# How a finite block rounds the ordering transition of Cu₃Au

A contact layer of Cu₃Au is modelled here by a periodic cube of edge $L$ and volume $V=L^3$, with fixed volume and composition. In the L1₂ order, gold occupies one of the four simple cubic sublattices of the face-centred cubic lattice. There are therefore $q=4$ ordered phases. Lattice translations map them onto one another, so they have equal free energies.

The question is one of response: **if one condition of the block is changed, how do the height, width and position of the heat-capacity peak change, and what happens to the barrier between the phases?** Cover the text below each "Predict" until you have an answer.

## 1. The two-phase sum

The premises are these:

- The block is either disordered or in one of the $q$ ordered phases. Mixed states are left out of the sum.
- The energy densities $e_d$ and $e_o$ are constant, and $l=e_d-e_o>0$ is the latent heat density.
- At $T_0$ the disordered phase and a single ordered phase have equal statistical weight.

With $\beta=1/(kT)$ and $\beta_0=1/(kT_0)$, each weight has the form $\exp(S_i/k-\beta e_iV)$ with constant entropy $S_i$. Hence

$$\frac{W_o}{W_d}=e^{x},\qquad x=(\beta-\beta_0)\,lV,\qquad Z=W_d\,(1+q\,e^{x}).$$

The total probability of order is

$$p=\frac{q\,e^{x}}{1+q\,e^{x}}.$$

**Predict:** for which $p$ does the energy fluctuate most?

The energy takes two values separated by $lV$, so its variance is $(lV)^2p(1-p)$, which is largest at $p=1/2$. The heat capacity of the whole block is

$$C=\frac{(lV)^2}{kT^2}\,p(1-p).$$

The factor $1/T^2$ displaces the maximum slightly. Setting $d\ln C/d\beta=0$ gives $p=\tfrac12+kT/(lV)$ and a peak of $(lV)^2/(4kT^2)-k$, with $T$ taken at the peak. To leading order in $kT_0/(lV)$,

$$C_{\max}=\frac{V^2l^2}{4kT_0^2}.$$

For the position, $p=1/2$ requires $x=-\ln q$. Since $T-T_0=-kT_0T\,x/(lV)$, to first order

$$T^*-T_0=\tau\ln q,\qquad \tau=\frac{kT_0^2}{lV}.$$

For the width, write $p(1-p)=1/[4\cosh^2((x+\ln q)/2)]$. This falls to half its maximum at $x+\ln q=\pm2\ln(1+\sqrt2)$, so the full width at half maximum is

$$\Delta T=4\ln(1+\sqrt2)\;\tau.$$

One more relation helps with the predictions. As $p$ falls from 1 to 0, the energy rises by $lV$. The area under the peak is therefore the latent heat of the block.

## 2. The barrier

To pass between order and disorder, the block goes through a mixed state. Assume that this state is a slab of one phase in the other, cut parallel to the smallest face, with interface free energy $\sigma$ per area.

**Predict:** how many interfaces does the slab have?

It has two, because the box is periodic. At $T_0$ the volume terms of the two phases cancel. Let the number of slab positions and variants grow at most as a power of $L$. Its logarithm, divided by $L^2$, then tends to zero, and the barrier in the energy distribution has the leading term

$$\Delta F=2\sigma L^2 .$$

## 3. The reference block

The lattice constant is 3.75 Å (compiled value, Nepal 2019, temperature not stated). With 8 cells along each edge, $L$ is 3.00 nm and the block holds $N=$ 2048 atoms.

The other parameters are assumed for the model: $T_0=$ 650 K, a latent heat $\lambda=$ 10 meV per atom, and $\sigma=$ 0.02 J/m². With four atoms per cubic cell of edge $a$, $l=4\lambda/a^3$.

These inputs give $lV/(kT_0)=$ 366 and $\tau=$ 1.78 K. The peak lies 2.46 K above $T_0$ and has a full width of 6.27 K. The barrier is 40.1 $kT_0$.

## 4. Change one: double the edge

All three edges are doubled, while $T_0$, $\lambda$ and $\sigma$ stay fixed.

**Predict:** does the peak *per atom* grow, shrink or stay the same?

**Reasoning.** The volume grows by a factor of 8. A given temperature step now changes the weight ratio through an exponent 8 times larger, so the transition is sharper. The area per atom must remain $\lambda$. A peak 8 times narrower is therefore 8 times higher per atom, and $8^2$ times higher for the whole block.

**Calculation.** The width falls from 6.27 K to 0.783 K, and the shift from 2.46 K to 0.308 K. The peak per atom rises from 16.3 $k$ to 131 $k$. The barrier follows area, not volume: it grows by a factor of 4, to 160 $kT_0$.

**Predict:** which property at $T_0$ itself does not respond to size?

There $x=0$ for every $V$, so $p=q/(1+q)=4/5$. The mean energy per atom is $\lambda/5$ above that of the ordered phase for both blocks. Their curves of mean energy per atom cross at $T_0$.

## 5. Change two: admit one ordered phase

A constraint now admits a single gold sublattice for the ordered phase, without changing that phase's free energy. Thus $q$ drops from 4 to 1.

**Predict:** does the peak move up or down in temperature? Does its height change?

**Reasoning.** Four equivalent ordered phases give order an extra entropy $k\ln4$, which lets order compete above $T_0$. Removing the choice removes this advantage, so the peak moves down. The two energies are unchanged, and so is the largest variance.

**Calculation.** To first order the shift changes from 2.46 K to zero. The width remains 6.27 K, and $C_{\max}$ keeps its leading value. At $T_0$ the probability of order drops from $4/5$ to $1/2$.

## 6. Change three: halve the latent heat

Set $\lambda$ to half its value, with $T_0$, $V$, $q$ and $\sigma$ fixed.

**Predict:** the area under the peak is halved. Is the height halved as well?

**Reasoning.** No. A smaller energy difference makes the weight ratio less sensitive to temperature, so the peak is twice as wide. With half the area and twice the width, its height is one quarter. The entropy $k\ln q$ is unchanged but now competes with a weaker energy term, so the shift doubles.

**Calculation.** The width becomes 12.5 K and the shift 4.93 K. The peak per atom falls to 4.08 $k$. The barrier stays at 40.1 $kT_0$ because $\sigma$ was held fixed.

The plot below shows the heat capacity per atom from the full two-phase sum for the reference block and for changes two and three, with $T_0=$ 650 K and $L=$ 3.00 nm held fixed. Admitting only one ordered phase slides the peak down to about $T_0$ and leaves its height and width almost unchanged. Halving the latent heat makes the peak lower and broader and moves it further above $T_0$.

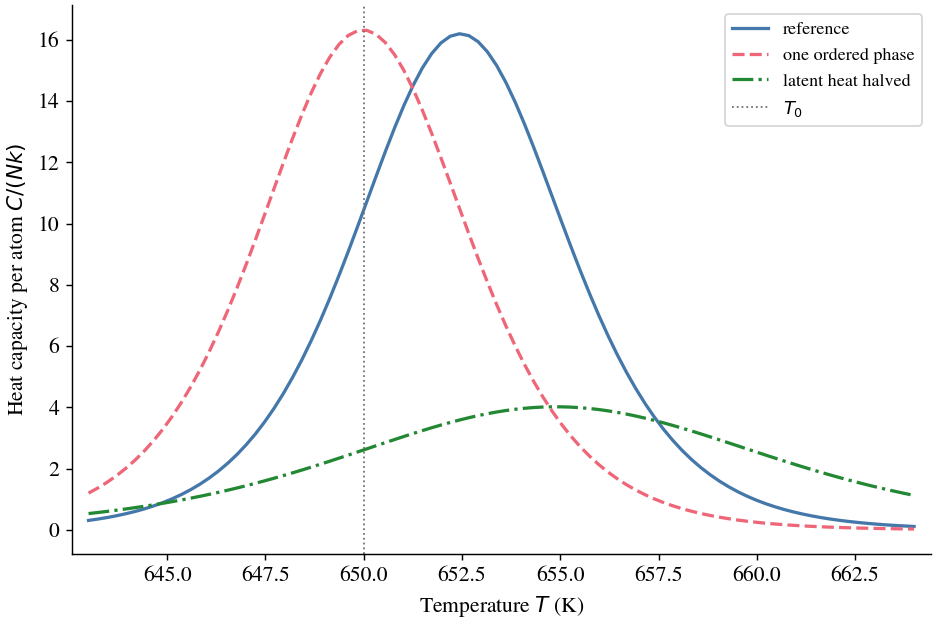

## 7. Change four: stretch the block

Replace the cube by a box with edges $2L$, $L$ and $L/2$. Its volume is the same.

**Predict:** which of the four responses changes?

**Reasoning.** The two-phase sum contains $V$ but no shape, so height, width and shift stay put. The slab can now be cut across the long edge, where the cross-section is $L\times L/2$. The barrier is halved.

**Calculation.** It drops from 40.1 $kT_0$ to 20.1 $kT_0$.

| Block | $C_{\max}/k$ | Width (K) | Shift (K) | Barrier ($kT_0$) |
|---|---|---|---|---|
| Reference | 3.34 × 10⁴ | 6.27 | 2.46 | 40.1 |
| Edge doubled | 2.14 × 10⁶ | 0.783 | 0.308 | 160 |
| One ordered phase | 3.34 × 10⁴ | 6.27 | 0 | 40.1 |
| Latent heat halved | 8360 | 12.5 | 4.93 | 40.1 |
| Box stretched | 3.34 × 10⁴ | 6.27 | 2.46 | 20.1 |

The entries for $C_{\max}$, width and shift are leading-order values in $kT_0/(lV)$. The barriers are the interface term alone.

## 8. Change five: move the zero of energy

The energy cumulant is defined by

$$B=1-\frac{\langle E^4\rangle}{3\langle E^2\rangle^2}.$$

**Predict:** adding a constant to the energy of every atom leaves $C$ unchanged. Does it leave $B$ unchanged?

**Reasoning.** It does not. The heat capacity contains a variance, from which a constant drops out. The cumulant contains moments about the chosen zero. If that zero is far from both phase energies, their relative difference is small and the dip in $B$ is shallow.

**Calculation.** Take both phase energies nonzero and put $A=e_o^2$, $D=e_d^2$ and $m=pA+(1-p)D$. Both $A$ and $D$ solve $z^2=(A+D)z-AD$, so

$$\frac{\langle E^4\rangle}{\langle E^2\rangle^2}=\frac{A+D}{m}-\frac{AD}{m^2}.$$

This is a downward parabola in $1/m$, with its top at $m=2AD/(A+D)$ and the value $(A+D)^2/(4AD)$. Therefore

$$B_{\min}=\frac23-\frac1{12}\left(\frac{e_o}{e_d}-\frac{e_d}{e_o}\right)^2,\qquad p=\frac{e_d^2}{e_o^2+e_d^2}.$$

From this $p$, to first order in $\tau/T_0$, the minimum lies at $T^*+\tau\ln(e_o^2/e_d^2)$.

First let the zero be such that the ordered phase has an assumed energy of −50 meV per atom. The disordered phase lies $\lambda$ higher. The dip below $2/3$ is 0.0169, and its minimum lies 0.793 K above $T^*$.

Now shift the zero so that the model's ordered phase has minus the cohesive energy, −3.644 eV per atom (compiled value, Nepal 2019, temperature not stated). The dip shrinks to 2.52 × 10⁻⁶, and its minimum moves to 0.00977 K above $T^*$. The latent heat and the heat-capacity peak have not changed.

## 9. A last prediction

Halve the latent heat per atom and, at the same time, double **one** edge of the cube. Keep $T_0$, $q$ and $\sigma$ fixed. What happens to the peak and the barrier?

The product $lV$ is unchanged, so the height for the whole block, the width and the shift all keep their reference values. The slab across the long edge still has cross-section $L^2$, so the barrier stays too. The number of atoms has doubled, and the peak per atom is halved.